**Question.** I etch silicon with HCl before epitaxy at 950 °C and 80 Torr, using a high HCl fraction. Surface equilibrium suggests a rate proportional to the square of the HCl pressure, while HCl supply suggests a linear law. What is the smallest model that contains both?

**Answer.** One well-mixed gas cell on the silicon is enough.

**The model**

The cell has area $A$ and fixed volume, and moves with the surface. It swaps a gas volume $h_gA$ per unit time with a reservoir at the same temperature $T$. Swapping whole volumes gives every species the same transfer coefficient $h_g$. The gases are ideal, the reservoir contains no SiCl$_2$, and the single reaction

$$\mathrm{Si + 2\,HCl \rightleftharpoons SiCl_2 + H_2}$$

stays at equilibrium in the cell.

Let $p_0$ be the reservoir HCl pressure. In the cell, let $q$, $x$ and $p_{\mathrm{H_2}}$ be the pressures of HCl, SiCl$_2$ and H$_2$. With unit activity for solid silicon,

$$K=\frac{x\,p_{\mathrm{H_2}}}{q^2},\qquad b\equiv\frac{p_{\mathrm{H_2}}}{K},\qquad x=\frac{q^2}{b}.$$

**Closed solution**

In steady state, a net two HCl molecules enter for each SiCl$_2$ that leaves, so $p_0-q=2x$. Hence

$$\frac{2q^2}{b}+q-p_0=0.$$

This has one positive root:

$$q=\frac b4(s-1),\qquad s=\sqrt{1+\frac{8p_0}{b}}.$$

Therefore

$$x=\frac{b}{16}(s-1)^2=\frac{4p_0+b-\sqrt{b^2+8p_0b}}{8}.$$

Each departing SiCl$_2$ removes one Si atom. For atom density $n_{\mathrm{Si}}$, the etch rate is

$$R=\frac{h_g x}{n_{\mathrm{Si}}k_BT}.$$

At fixed $b$, $T$ and $h_g$, the local reaction order is

$$\frac{d\ln R}{d\ln p_0}=1+\frac1s.$$

It falls from 2 to 1 as $p_0/b$ grows:

- **Weak etching**, $p_0\ll b$: $x\to p_0^2/b$.
- **Depleted etching**, $p_0\gg b$: $x\to p_0/2$.

**Numbers**

Assume an equilibrium constant $K$ of 40, a cell hydrogen pressure of 40 Torr, a transfer coefficient of 1 cm/s and an atom density of 5 × 10²² cm$^{-3}$. Then $b$ is 1 Torr. The reservoir supplies H$_2$ at $p_{\mathrm{H_2}}-x$, because the reaction adds $x$ in the cell. Argon, inert in this model, makes up the total pressure.

| $p_0$ (Torr) | $x$ (Torr) | $p_0^2/b$ (Torr) | $p_0/2$ (Torr) | Order | $R$ (nm/s) |
|---:|---:|---:|---:|---:|---:|
| 0.01 | 9.62 × 10⁻⁵ | 1.00 × 10⁻⁴ | 0.00500 | 1.96 | 1.52 × 10⁻⁴ |
| 1 | 0.250 | 1 | 0.500 | 1.33 | 0.395 |
| 36 | 16 | 1296 | 18 | 1.06 | 25.3 |

The last row has an HCl fraction of 45 %. Its cell retains 4 Torr of HCl, and its reservoir contains 24 Torr of H$_2$ and 20 Torr of argon. These rates belong to the model with its assumed parameters.

The SiCl$_2$ pressure $x$ bends gradually from the quadratic law to the linear one as $p_0$ rises, and stays below both, most clearly around their crossing at $p_0=b/2$. The full solution and its two limits are plotted against the reservoir HCl pressure, with $K$ held at 40 and $p_{\mathrm{H_2}}$ at 40 Torr.

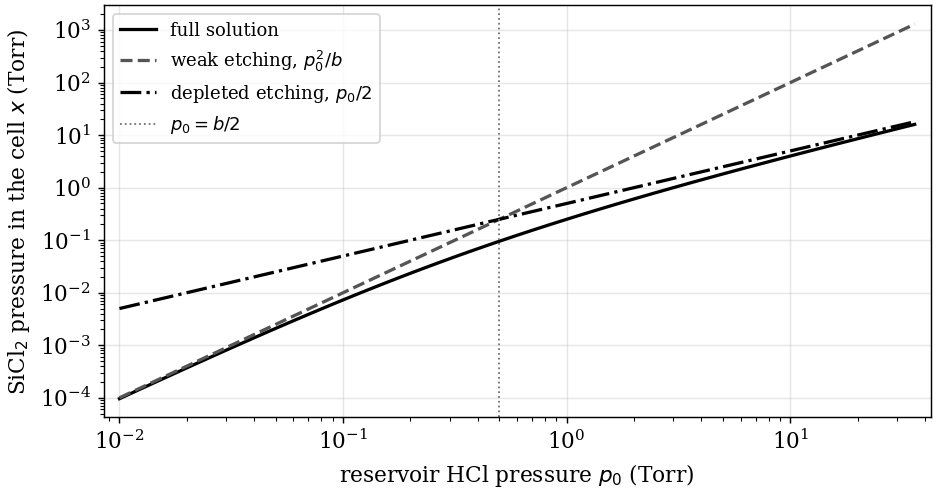

**Comparison with the general statement**

For a gas film, equal transfer coefficients give the molecular fluxes

$$J_{\mathrm{HCl}}=\frac{h_g(p_0-q)}{k_BT},\qquad J_{\mathrm{SiCl_2}}=\frac{h_gx}{k_BT},$$

towards and away from the surface, respectively. Stoichiometry requires $J_{\mathrm{HCl}}=2J_{\mathrm{SiCl_2}}$, which again gives $p_0-q=2x$. With the same surface equilibrium, the film and the cell have identical equations and the same etch rate. Here $p_{\mathrm{H_2}}$ is the hydrogen pressure at the surface; the quadratic and linear laws compare runs in which that pressure is held fixed.